Lecturer: A square floating-gate cell of side L = 16 nm receives one pulse at constant gate voltage U. The pulse length t is set beforehand to give a mean threshold shift Δ = 2 V. Predict the sign and size of the change in σ, the standard deviation of the shift over repeated trials, if we lengthen the pulse, raise the voltage, steepen the tunnelling law, shrink the area or thin the control-gate dielectric, one at a time.

Student: What is the model of the cell?

Lecturer: Take two parallel-plate capacitors of area L² in series, with the channel grounded and no built-in voltages. The tunnel oxide has an assumed thickness d = 7 nm and an assumed relative permittivity ε = 4. The control-gate dielectric passes no current and has the capacitance of an assumed thickness D = 3 nm of the same oxide. With n electrons of charge −q on the floating gate, Gauss's law gives the tunnel field

E = (U − n·u)/(d + D), with u = qD/(εε₀L²).

Restoring the field takes an extra gate voltage n·u, which is the threshold shift. The cell starts empty, electrons enter singly and at random, and none leaves. The probability of entry per unit time is proportional to exp(gE), with an assumed constant slope g = 20 nm/V. The rate is therefore

r(n) = r₀ exp(−an), with a = u/s and s = (d + D)/g. (1)

Here r₀ is the rate into the empty cell, and s is the rise in gate voltage that multiplies the rate by e.

Student: If the arrivals are random, why isn't the count Poisson, with variance equal to the mean?

Lecturer: Because a cell that runs ahead slows itself down. Each arrival raises n by 1 and n² by 2n + 1. Writing ⟨ ⟩ for the average over trials, the mean m and variance v of n obey

dm/dt = ⟨r⟩, dv/dt = ⟨r⟩ + 2 cov(n, r),

and the covariance is negative. The linear-noise approximation, with the premise a ≪ 1, replaces r(n) by its tangent r(m)[1 − a(n − m)]. Then dm/dt = r₀ exp(−am) and dv/dm = 1 − 2av. Starting from m = v = 0,

m = ln(1 + ar₀t)/a, (2)

v = ∫₀^m exp(−2ax) dx = [1 − exp(−2am)]/(2a). (3)

Each step of the mean adds its Poisson share of variance, and the x electrons that follow damp that share by exp(−2ax). So v ≈ m for 2am ≪ 1, v lies below m for every m > 0, and v saturates at 1/(2a).

Student: You replaced a steep exponential by a straight line. Why should I trust that?

Lecturer: Check it without the tangent. Put z = exp(an) and b = exp(a) − 1. An arrival raises z by bz and z² by b(b + 2)z², and it occurs at the rate r₀/z. Hence d⟨z⟩/dt = br₀ and d⟨z²⟩/dt = b(b + 2)r₀⟨z⟩, which integrate to

⟨z⟩ = 1 + br₀t, var(z)/⟨z⟩² = (b/2)(1 − 1/⟨z⟩²).

The relative variance of the inverse rate stays below b/2, however far the rate has fallen. For small a at fixed ar₀t, b approaches a, ⟨z⟩ approaches exp(am), and the relative variance approaches a²v. That returns (3). The premise restricts the change per electron, a, and leaves the total change, am, free.

Student: How does the count translate into volts?

Lecturer: With Δ = mu and σ² = u²v we have am = Δ/s, and

σ² = u ∫₀^Δ exp(−2x/s) dx = (us/2)[1 − exp(−2Δ/s)]. (4)

The integral gives us the signs: σ increases with each of u, s and Δ when the other two are fixed. All our numbers will be linear-noise results for this model cell. It has u = 53.0 mV, s = 0.500 V and a = 0.106, so m = 37.7 and v = 4.71. The spread is σ = 115 mV, against 326 mV for a Poisson count with the same mean.

Student: First change, then: a pulse 10 times as long. More electrons go in, so shouldn't σ grow like the square root of their number?

Lecturer: It grows, but exp(−2Δ/s) is already down to 3.35 × 10⁻⁴. The ceiling √(us/2) lies 0.0168 % above the present σ, and no extension of the pulse can add more. For the size, multiply r₀t by a factor k in (2). The new mean shift Δ′ satisfies

Δ′ − Δ = s ln k + s ln[1 − (1 − 1/k) exp(−Δ/s)]. (5)

With k = 10 the mean shift rises to 3.14 V and the count to 59.3, while (4) makes σ grow by 0.0166 %.

Student: Second change: raise the gate voltage by 1 V at the original pulse length. Doesn't a stronger field inject more violently?

Lecturer: A rise δU multiplies r₀ by k = exp(δU/s) and leaves u and s alone. Since r₀ and t enter as a product, it acts as a longer pulse. The second term of (5) is negative, so expect the mean to rise by a little less than δU and the spread to stay under the same ceiling. Here k = 7.39, the mean shift gains 0.992 V, and σ grows by 0.0165 %.

Student: Then would a lower voltage and a longer pulse, reaching the same Δ, narrow the distribution?

Lecturer: No. Neither r₀ nor t appears in (4), so with constant g the spread is unchanged. For the remaining changes, readjust the pulse length to hold Δ fixed.

Student: Third change: double the slope g. Won't a steeper law amplify every fluctuation?

Lecturer: It amplifies the correction, since one surplus electron now cuts the rate more strongly. Doubling g halves s at fixed u, so σ falls. In saturation σ² is proportional to s, which predicts a factor 1/√2. From (4), the new spread σ′ obeys

σ′/σ = √{[1 + exp(−2Δ/s)]/2}.

That is 0.707, giving σ′ = 81.4 mV. Had the target been Δ = 0.1 V, the factor would be 0.914. It tends to 1 as Δ goes to zero, because the Poisson variance contains no slope.

Student: Fourth change: halve the area. That doubles a and halves the ceiling 1/(2a). Isn't the smaller cell quieter?

Lecturer: In electrons it is. Halving the area doubles u and leaves s unchanged, so am = Δ/s stays the same. The mean count halves to 18.9, the variance halves to 2.36, and v/m remains 0.125. But each electron now moves the threshold twice as far, and σ² = u²v changes by 4 × 1/2 = 2. The spread rises by √2, to 163 mV. By (4) this factor is the same at every Δ.

Student: Fifth change: halve D. Now a, which is proportional to D/(d + D), gets smaller. With weaker feedback, mustn't the spread rise?

Lecturer: The spread of the count does. With a = 0.0624, the mean count doubles to 75.5 and its variance rises to 8.02. In volts, however, u halves and s drops to 0.425 V, and both changes lower σ in (4). In saturation the predicted factor is

σ′/σ = √{(d + D/2)/[2(d + D)]} = 0.652.

The full equation (4) gives σ′ = 75.0 mV, a factor of 0.652.

Student: So a larger a lowered σ when we steepened the law and raised it when we shrank the area. What should I use to predict the sign?

Lecturer: Use u and s separately. Their ratio a sets the ceiling of the count variance, 1/(2a) = s/(2u), while their product sets the ceiling of the threshold variance. For a ≪ 1 and Δ ≫ s,

σ² = us/2 = qD(d + D)/(2εε₀gL²).

Pulse length and gate voltage have dropped out. A steeper slope or a thinner control-gate dielectric narrows the threshold distribution, and a smaller area widens it.

Equation (4) covers all five changes, so the plot shows its σ against Δ for the original cell and for the cells with g doubled, the area halved or D halved, the other parameters held fixed. A longer pulse or a higher voltage only moves a cell to the right along its own curve, which is practically flat well before Δ = 2 V. The other three changes move the ceiling itself, from 115 mV up to 163 mV for half the area, and down to 81.4 mV for twice the slope or 75.0 mV for half of D.

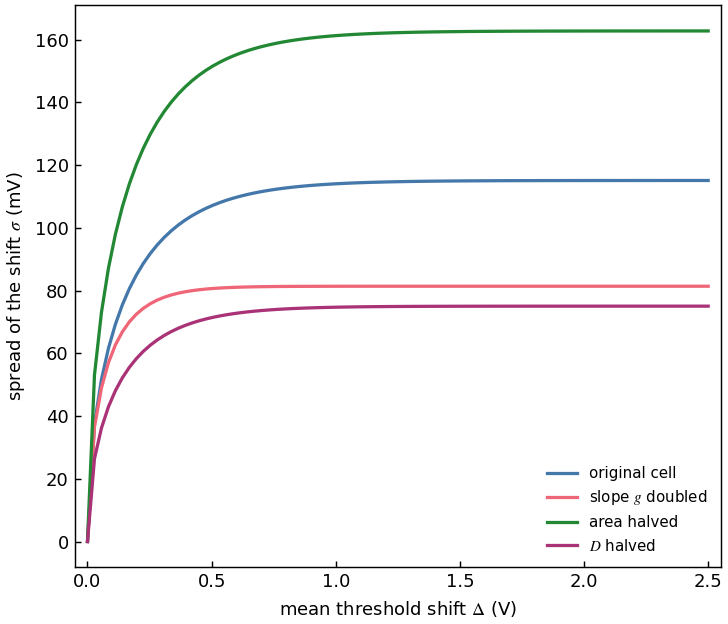

